# Configuration balance of a bistable defect under repetitive DLTS pulsing

A bistable centre has two atomic configurations, A and B. The repeated filling pulses of a DLTS run set the share of centres in each, and this share is needed to turn the height of an A peak into a defect density.

## Model and conventions

The setting is a model of a bistable boron–oxygen complex in the depletion region of irradiated p-type silicon. Each cycle has two parts:

- **Filling**, duration $t_p$: the centres hold a hole, and A converts to B at rate $a$.
- **Empty time**, duration $t_r$: the centres hold no hole, and B converts to A at rate $b$.

The reverse conversions are set to zero. Hole capture and emission are taken as instantaneous on the scale of $t_p$, $t_r$, $1/a$ and $1/b$. The total density $N_T$ is constant, and $p(t)$ is the fraction of centres in A. The value at the start of filling is $f$, and the value at the end of filling is $g$.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 250 K | given |
| Filling time $t_p$ | 10 ms | given |
| Empty time $t_r$ | 90 ms | given |
| Density of holes emitted from A after each pulse, $N_{\rm obs}$ | 2 × 10¹² cm⁻³ | given, made-up reading |
| Rate $a$ at $T$ | 20 s⁻¹ | assumed |
| Rate $b$ at $T$ | 1 s⁻¹ | assumed |
| Free energy of B minus that of A without a hole, $\Delta$ | 0.15 eV | assumed |

The reading is taken in the periodic state and counts holes from A alone. Every A centre holds one hole at the end of filling and emits it, so $N_{\rm obs}=N_T\,g$.

## Wrong attempt: do not use

> **This attempt is wrong. Its result is wrong too.**
>
> **W1.** Without a hole, B lies $\Delta$ above A. In thermal equilibrium the ratio of B to A is $r=e^{-\Delta/k_BT}$.
>
> **W2.** The cycle repeats, so the populations are stationary. They therefore have their equilibrium values at every moment of the cycle:
> $$p=p_{\rm eq}=\frac{1}{1+r}.$$
>
> **W3.** With the values above, $p_{\rm eq}=$ 0.999. Setting $g=p_{\rm eq}$ gives $N_T=N_{\rm obs}/p_{\rm eq}=$ 2.00 × 10¹² cm⁻³.

## The symptom

If $p_{\rm eq}$ were the periodic value at the start of filling, one full cycle would return it. Follow the centres through that cycle:

1. Filling leaves the fraction $p_{\rm eq}e^{-at_p}=$ 0.818 in A.
2. The rest is in B, and a share $e^{-bt_r}$ of it stays there through the empty time.
3. The next pulse therefore starts with $1-(1-p_{\rm eq}e^{-at_p})e^{-bt_r}=$ 0.834 in A.

This differs from the starting value 0.999. In this cycle A loses 0.181 of all centres during filling and regains 0.0157 during the empty time. The claimed state does not repeat.

## The faulty line

The fault is in **W2**. Periodic means $p(t+t_p+t_r)=p(t)$. It does not mean that $p$ is constant within a cycle, nor that A and B are in equilibrium.

W1 holds for a centre left without a hole until it equilibrates. Here each pulse changes the charge state and drives A towards B before that equilibrium is reached. The condition to impose is that the loss from A during filling equals the gain during the empty time.

## Mended derivation

During filling $\dot p=-ap$, with $p=f$ at the start. Hence

$$g=f\,e^{-at_p}. \tag{1}$$

During the empty time $\dot p=b(1-p)$, with $p=g$ at the start. The fraction in B decays as $e^{-bt}$, so the next pulse starts with

$$f'=1-(1-g)\,e^{-bt_r}. \tag{2}$$

Inserting (1) into (2) gives the map for one cycle:

$$f'=1-e^{-bt_r}+f\,e^{-at_p-bt_r}. \tag{3}$$

Periodicity requires $f'=f$. Collecting the terms in $f$ gives

$$\boxed{f=\frac{1-e^{-bt_r}}{1-e^{-at_p-bt_r}}},\qquad g=f\,e^{-at_p}. \tag{4}$$

**Approach to the periodic state.** By (3), each cycle multiplies the deviation from $f$ by $q=e^{-at_p-bt_r}$. For positive $at_p+bt_r$ this factor is below one, so every starting population leads to (4). If all centres start in A, the fraction in A after $n$ cycles is

$$f_n=f+(1-f)\,q^n.$$

Here it takes 15 cycles for $f_n-f$ to fall below 0.01.

**Short cycles.** When $at_p$ and $bt_r$ both tend to zero at a fixed ratio, (4) tends to

$$f\to\frac{bt_r}{at_p+bt_r}.$$

The balance then depends on the products of rate and time, and the pulse timing shifts it.

## Where the Boltzmann factor belongs

Detailed balance without a hole adds a reverse rate $br$ from A to B during the empty time. The equation for that interval becomes

$$\dot p=b(1-p)-br\,p=-b(1+r)\,(p-p_{\rm eq}).$$

So $p_{\rm eq}$ is the target of the relaxation during the empty time. With filling still one-way, the same periodicity condition gives

$$f_r=\frac{p_{\rm eq}\left[1-e^{-(1+r)bt_r}\right]}{1-e^{-at_p-(1+r)bt_r}}. \tag{5}$$

For $at_p=0$ and $bt_r>0$ this is $p_{\rm eq}$: without conversion during filling, the Boltzmann value is the periodic one. For the values in the table, the reverse rate lowers the periodic fraction by $f-f_r=$ 1.0 × 10⁻⁴.

## Size of the error

For the model complex, $at_p=$ 0.200 and $bt_r=$ 0.0900. Equation (4) then gives:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Fraction in A at the start of filling | 0.999 | 0.342 |
| Fraction in A at the end of filling | 0.999 | 0.280 |
| $N_T$ (cm⁻³) | 2.00 × 10¹² | 7.14 × 10¹² |

The wrong attempt overstates the fraction in A at the start of filling by 0.657. Its total density is too low by a factor

$$\frac{N_{\rm obs}/g}{N_{\rm obs}/p_{\rm eq}}=\frac{p_{\rm eq}}{g},$$

which is 3.57 here.

A change of empty time separates the two calculations. With $t_r$ raised to 900 ms and everything else kept, (4) gives $f=$ 0.890, while the Boltzmann value stays at 0.999. In the mended model the A signal per pulse grows by a factor of 2.60, because $g/f=e^{-at_p}$ is unchanged. The wrong attempt predicts no change.

The plot below shows the periodic fractions $f$ and $g$ from (4) against the empty time, with $T=$ 250 K, $t_p=$ 10 ms, $a=$ 20 s⁻¹ and $b=$ 1 s⁻¹ held fixed. Both rise with $t_r$, while the Boltzmann value stays constant. For long empty times $f$ comes close to that value, but $g$ levels off below it because each filling pulse still converts part of A to B.

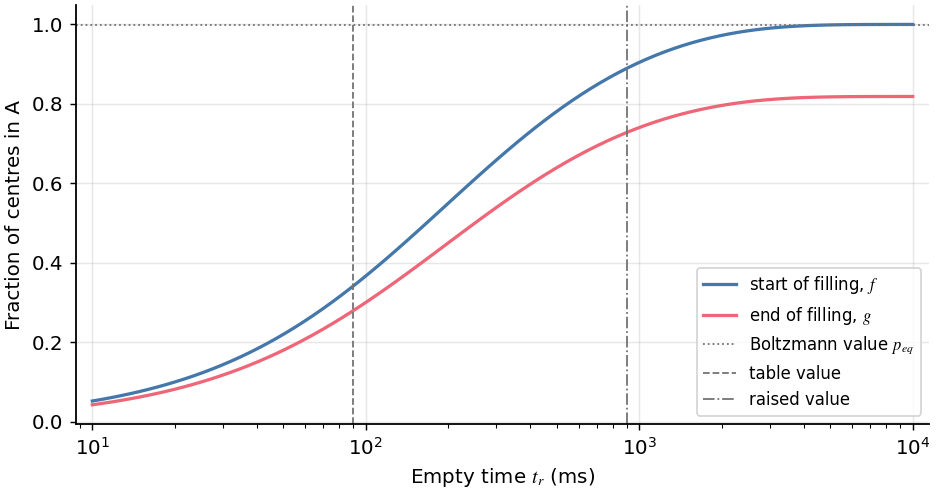

